Non-local d wells on Ga and As: matrix elements between plane waves

PROBLEM

A model zinc-blende crystal carries Ga on one sublattice and As on the other. Each ion has a square well that acts on the d part (l = 2) of a wave function about that ion:

V = Σ over all ions of [ −A θ(R − r) P̂₂ ].

Here r is the distance from the ion, θ is the unit step, and P̂₂ keeps the part of the wave function with angular momentum l = 2 about the ion. A positive depth A means attraction.

Data, all of them assumed parameters of the model:

  Cubic lattice constant: a = 5.6 Å
  Ga well: depth A(Ga) = 2 eV, radius R(Ga) = 1.3 Å
  As well: depth A(As) = 8 eV, radius R(As) = 1.1 Å

Ga sits at the origin of the primitive cell and As at 𝛕 = (a/4)(1, 1, 1). With b = 2π/a, three plane waves at Bloch vector zero have the wave vectors

  𝐊₁ = b(1, 1, 1),  𝐊₂ = b(1, 1, −1),  𝐊₃ = b(2, 2, 0).

(a) Derive the matrix element of a square well for general l between two plane waves.
(b) Find ⟨𝐊₁|V|𝐊₁⟩ and ⟨𝐊₁|V|𝐊₂⟩.
(c) Find ⟨𝐊₁|V|𝐊₃⟩.
(d) Find the levels of p²/2m + V, with m the free-electron mass, in the space of the eight plane waves b(±1, ±1, ±1).

The results belong to this model with its assumed parameters; they are not measured properties of GaAs.

CONVENTIONS

Bold letters are vectors, and the same letters in normal type are their lengths. The crystal has N primitive cells of volume Ω₀ and periodic boundary conditions. Plane waves are normalised over the whole crystal:

⟨𝐫|𝐊⟩ = (NΩ₀)^(−1/2) exp(i𝐊·𝐫).

The angle between 𝐊 and 𝐊′ is γ. P_l without a hat is a Legendre polynomial, and j_l is a spherical Bessel function. For l = 0 the formulas below use j₋₁(x) = cos x / x. Both K and K′ are taken to be positive.

SOLUTION

Step 1. The angular part

Take one ion at the origin, with depth A_l and radius R. The plane wave on the right has the Rayleigh expansion

exp(i𝐊′·𝐫) = Σ_l (2l+1) i^l j_l(K′r) P_l(cos of the angle between 𝐊′ and 𝐫).

The projector P̂_l keeps the term with this l. The wave on the left, exp(−i𝐊·𝐫), has the same expansion with (−i)^l in place of i^l. The addition theorem and the orthonormality of spherical harmonics give the integral over the directions of 𝐫:

∫ P_l′(𝐊,𝐫) P_l(𝐊′,𝐫) d(direction) = δ_ll′ · 4π/(2l+1) · P_l(cos γ),

where P_l(𝐊,𝐫) stands for P_l of the cosine of the angle between the two vectors. One of the two factors 2l+1 cancels, and i^l(−i)^l = 1. What remains is

∫ exp(−i𝐊·𝐫) θ(R−r) P̂_l exp(i𝐊′·𝐫) d³r = 4π(2l+1) P_l(cos γ) I_l,

I_l = ∫₀^R r² j_l(Kr) j_l(K′r) dr.

I_l has the dimension of a volume.

Step 2. The radial integral for K ≠ K′

Set u(r) = r j_l(Kr) and w(r) = r j_l(K′r). They obey the radial equations

u″ = [l(l+1)/r² − K²] u,
w″ = [l(l+1)/r² − K′²] w.

Multiply the second equation by u and the first by w, then subtract. The centrifugal terms cancel:

u w″ − w u″ = (K² − K′²) u w.

The left side is the derivative of u w′ − w u′. Near r = 0 both functions go as r^(l+1), so this combination vanishes there. Integration from 0 to R gives

(K² − K′²) I_l = [u w′ − w u′] at r = R.

In u w′ − w u′ the terms that come from differentiating the prefactor r cancel, so that

(K² − K′²) I_l = R² [K′ j_l(KR) j_l′(K′R) − K j_l′(KR) j_l(K′R)],

where the prime on j_l is the derivative with respect to its argument. Now insert the recurrence

j_l′(x) = j_(l−1)(x) − (l+1) j_l(x)/x.

Its second term contributes −(l+1) j_l(KR) j_l(K′R)/R to each product in the bracket, and the two contributions cancel. Hence

I_l = R² [K′ j_l(KR) j_(l−1)(K′R) − K j_(l−1)(KR) j_l(K′R)] / (K² − K′²).

Step 3. The radial integral for K = K′

At K′ = K the bracket and the denominator both vanish, so the limit is the ratio of their derivatives with respect to K′. The denominator has the derivative −2K. With x = KR, the bracket has the derivative

j_l j_(l−1) + x j_l j_(l−1)′ − x j_(l−1) j_l′,

where all functions are taken at x. The recurrence j_n′ = n j_n/x − j_(n+1), used for n = l−1 and for n = l, turns this into

j_l j_(l−1) [1 + (l−1) − l] − x j_l² + x j_(l−1) j_(l+1) = −x [j_l² − j_(l−1) j_(l+1)].

Division by −2K and multiplication by R² give

I_l = (R³/2) [j_l(KR)² − j_(l−1)(KR) j_(l+1)(KR)]  for K = K′.

Step 4. The sum over the crystal

An ion displaced from the origin by 𝐝 gives the same integral times exp[−i(𝐊−𝐊′)·𝐝]. Summed over the N lattice vectors, this factor yields N if 𝐊−𝐊′ is a reciprocal-lattice vector, and zero for any other pair of allowed wave vectors. The normalisation contributes 1/(NΩ₀), so N drops out. For one ion per cell, at the origin of the cell, the answer to (a) is

⟨𝐊| −A_l θ(R−r) P̂_l |𝐊′⟩ = −[4π(2l+1) A_l/Ω₀] P_l(cos γ) I_l,

where the operator on the left stands for its sum over all cells, and 𝐊−𝐊′ is a reciprocal-lattice vector.

For the two d wells of the problem, define for each ion the energy

B(K, K′) = (4π·5·A/Ω₀) I₂(K, K′).

The ratio I₂/Ω₀ is a pure number, so B carries the unit of A. The matrix element becomes

⟨𝐊|V|𝐊′⟩ = −P₂(cos γ) { B_Ga(K,K′) + B_As(K,K′) exp[−i(𝐊−𝐊′)·𝛕] }.

Step 5. Lengths and volume

The primitive cell of the face-centred cubic lattice has the volume

Ω₀ = a³/4 = 43.90 Å³.

The unit of the wave vectors is b = 2π/a = 1.1220 Å⁻¹, which gives

K₁ = K₂ = √3 b = 1.9434 Å⁻¹,
K₃ = √8 b = 3.1735 Å⁻¹.

The indices of each wave vector are all odd or all even. All three are therefore reciprocal-lattice vectors, and so are their differences.

The Bessel functions follow from

j₁(x) = sin x/x² − cos x/x,
j₂(x) = (3/x³ − 1/x) sin x − 3 cos x/x²,
j₃(x) = 5 j₂(x)/x − j₁(x).

Ga, at K₁R = 2.5264:
  j₁ = 0.41367, j₂ = 0.26278, j₃ = 0.10640
Ga, at K₃R = 4.1255:
  j₁ = 0.085300, j₂ = 0.26387
As, at K₁R = 2.1377:
  j₁ = 0.43581, j₂ = 0.21699, j₃ = 0.071730
As, at K₃R = 3.4908:
  j₁ = 0.24109, j₂ = 0.30522

Step 6. Elements between waves of equal length: part (b)

The form for K = K′ gives

I₂(K₁,K₁) = 0.02750 Å³ for Ga,
I₂(K₁,K₁) = 0.01053 Å³ for As.

With the depths and the cell volume these become

B_Ga(K₁,K₁) = 78.72 meV,
B_As(K₁,K₁) = 120.6 meV.

In the diagonal element γ = 0, P₂(1) = 1, and the phase factor is 1. The two ions add:

⟨𝐊₁|V|𝐊₁⟩ = −(B_Ga + B_As) = −199.3 meV.

For 𝐊₁ and 𝐊₂ the cosine is (1 + 1 − 1)/3 = 1/3, so P₂ = (3/9 − 1)/2 = −1/3. The difference 𝐊₁−𝐊₂ = b(0, 0, 2) gives the phase (𝐊₁−𝐊₂)·𝛕 = π and the factor −1. The two ions now subtract:

⟨𝐊₁|V|𝐊₂⟩ = (B_Ga − B_As)/3 = −13.95 meV.

This element is negative because B_As is larger than B_Ga.

Step 7. Element between waves of different length: part (c)

The form for K ≠ K′ gives

I₂(K₁,K₃) = 0.03786 Å³ for Ga,
I₂(K₁,K₃) = 0.01778 Å³ for As,

and from these

B_Ga(K₁,K₃) = 108.4 meV,
B_As(K₁,K₃) = 203.5 meV.

The cosine is (2 + 2)/(√3 √8), its square is 2/3, and P₂ = (2 − 1)/2 = 1/2. The difference 𝐊₁−𝐊₃ = b(−1, −1, 1) gives the phase (𝐊₁−𝐊₃)·𝛕 = −π/2, hence exp(+iπ/2) = i. The result is complex:

⟨𝐊₁|V|𝐊₃⟩ = −½ [B_Ga(K₁,K₃) + i B_As(K₁,K₃)]
= −(54.18 + 101.8 i) meV.

Its modulus is 115.3 meV. A shift of the origin by 𝐝 multiplies the element by a phase factor exp[±i(𝐊₁−𝐊₃)·𝐝], so the modulus does not depend on the choice of origin. The reversed element ⟨𝐊₃|V|𝐊₁⟩ is the complex conjugate.

Step 8. Levels of the eight-wave space: part (d)

Label the waves by signs: 𝐊 = b(s₁, s₂, s₃) with each s equal to +1 or −1. All eight have the length K₁, so the kinetic energy is a common constant,

T = ħ²K₁²/2m = 14.389 eV.

It remains to diagonalise V. In this step B_Ga and B_As mean the values at (K₁,K₁). For two waves with signs s and s′,

cos γ = (s₁s₁′ + s₂s₂′ + s₃s₃′)/3.

Squaring, with each s² = 1, gives

P₂(cos γ) = (1/3) [s₁s₂ s₁′s₂′ + s₂s₃ s₂′s₃′ + s₃s₁ s₃′s₁′].

The Ga part of V is thus −B_Ga/3 times a sum of three products, each of a function of s and the same function of s′. The functions are s₁s₂, s₂s₃ and s₃s₁.

For As, the phase of one wave is exp(−i𝐊·𝛕) = exp[−iπ(s₁+s₂+s₃)/2]. Since exp(−iπs/2) = −is for s = ±1, this equals (−i)³ s₁s₂s₃ = i s₁s₂s₃. The factor for the pair is therefore s₁s₂s₃ s₁′s₂′s₃′. Multiplying s₁s₂ by s₁s₂s₃ leaves s₃, and the other two products behave alike. The As part of V is

−(B_As/3) [s₁s₁′ + s₂s₂′ + s₃s₃′].

The eight functions 1, s₁, s₂, s₃, s₁s₂, s₂s₃, s₃s₁ and s₁s₂s₃ are mutually orthogonal on the eight sign choices, and each has the squared length 8. They are the eigenvectors of V, and the levels follow directly:

  s₁, s₂, s₃ (three levels):
    T − 8B_As/3 = 14.067 eV
  s₁s₂, s₂s₃, s₃s₁ (three levels):
    T − 8B_Ga/3 = 14.179 eV
  1, s₁s₂s₃ (two levels):
    T = 14.389 eV

The shifts are −321.5 meV for the first triplet and −209.9 meV for the second. Three times their sum is −8(B_Ga + B_As), which equals the trace of V, eight times the diagonal element of part (b).

The wave functions show why each triplet responds to one ion. The vector s₁s₂ gives, up to a constant,

sin(bx) sin(by) cos(bz),

which goes as xy near Ga: a d function about Ga. The vector s₃ gives, up to a constant,

cos(bx) cos(by) sin(bz),

which goes as z near Ga. Measured from As, with x = a/4 + ξ and likewise η and ζ for y and z, the same function is sin(bξ) sin(bη) cos(bζ), because b·a/4 = π/2. It goes as ξη near As: a d function about As.

CHECK BY A SUM RULE

The projectors of all l add up to the identity. If every l had the same depth A and radius R, the wells would form a local square well. With 𝐐 = 𝐊−𝐊′, the integral of exp(−i𝐐·𝐫) over the sphere r < R is 4πR² j₁(QR)/Q. Comparison with Step 1 requires

Σ_l (2l+1) P_l(cos γ) I_l = R² j₁(QR)/Q.

Take 𝐊₁, 𝐊₃ and the Ga radius, for which Q = √3 b. The terms from l = 0 to l = 10 on the left, with I_l from Step 2, sum to 0.359743 Å³. The right side is 0.359743 Å³. The two agree to within one part in a million, which tests the factor 2l+1, the sign and the radial formula together.

CONSEQUENCE AT SMALL WAVE VECTOR

For small x, j₂(x) has the leading term x²/15. The radial integral then starts as

I₂ ≈ K²K′² R⁷/(7·15²).

For the plane wave with a small Bloch vector 𝐤, the diagonal element of both d wells has the leading term

⟨𝐤|V|𝐤⟩ ≈ −(4π·5/Ω₀) · [k⁴/(7·15²)] · [A(Ga) R(Ga)⁷ + A(As) R(As)⁷].

It contains no term in k². In first order, the d wells therefore leave both the energy of this plane wave at 𝐤 = 0 and its curvature there unchanged.

The wave vector k of the plane wave is varied in the plot, which compares the full element ⟨𝐤|V|𝐤⟩ with its leading term for a = 5.6 Å, A(Ga) = 2 eV, R(Ga) = 1.3 Å, A(As) = 8 eV and R(As) = 1.1 Å. Both curves start flat and lie together at small k, but the leading term then falls too steeply. At k = K₁ it gives −365 meV, against −199.3 meV for the full element of part (b).

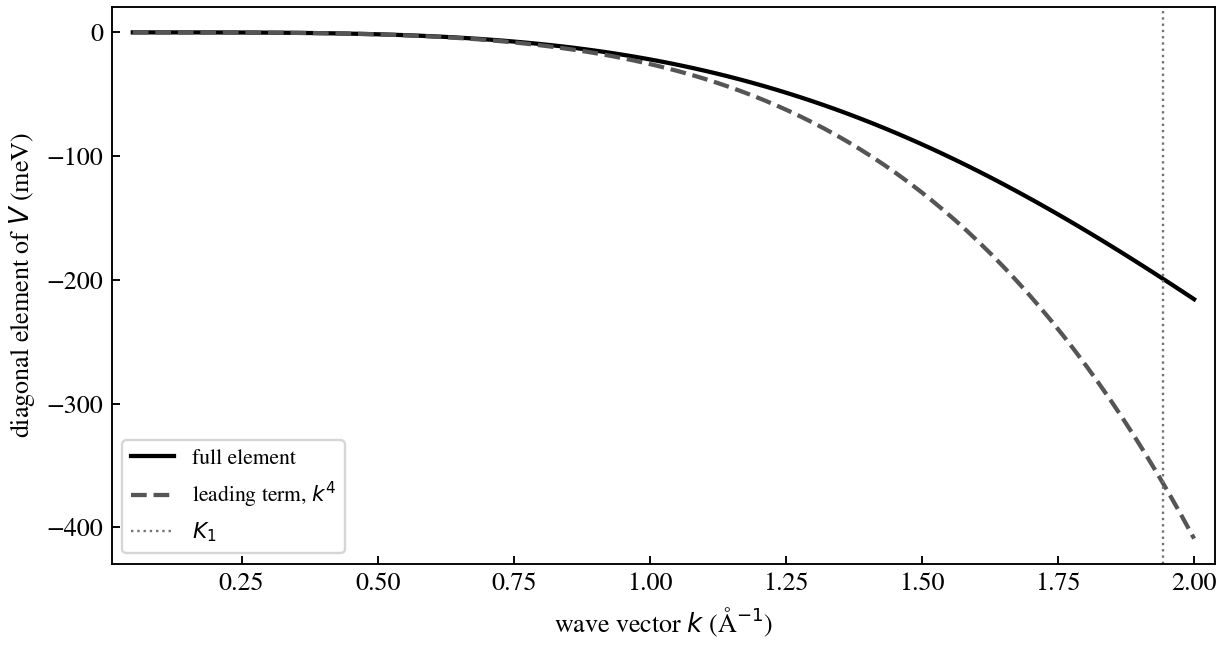

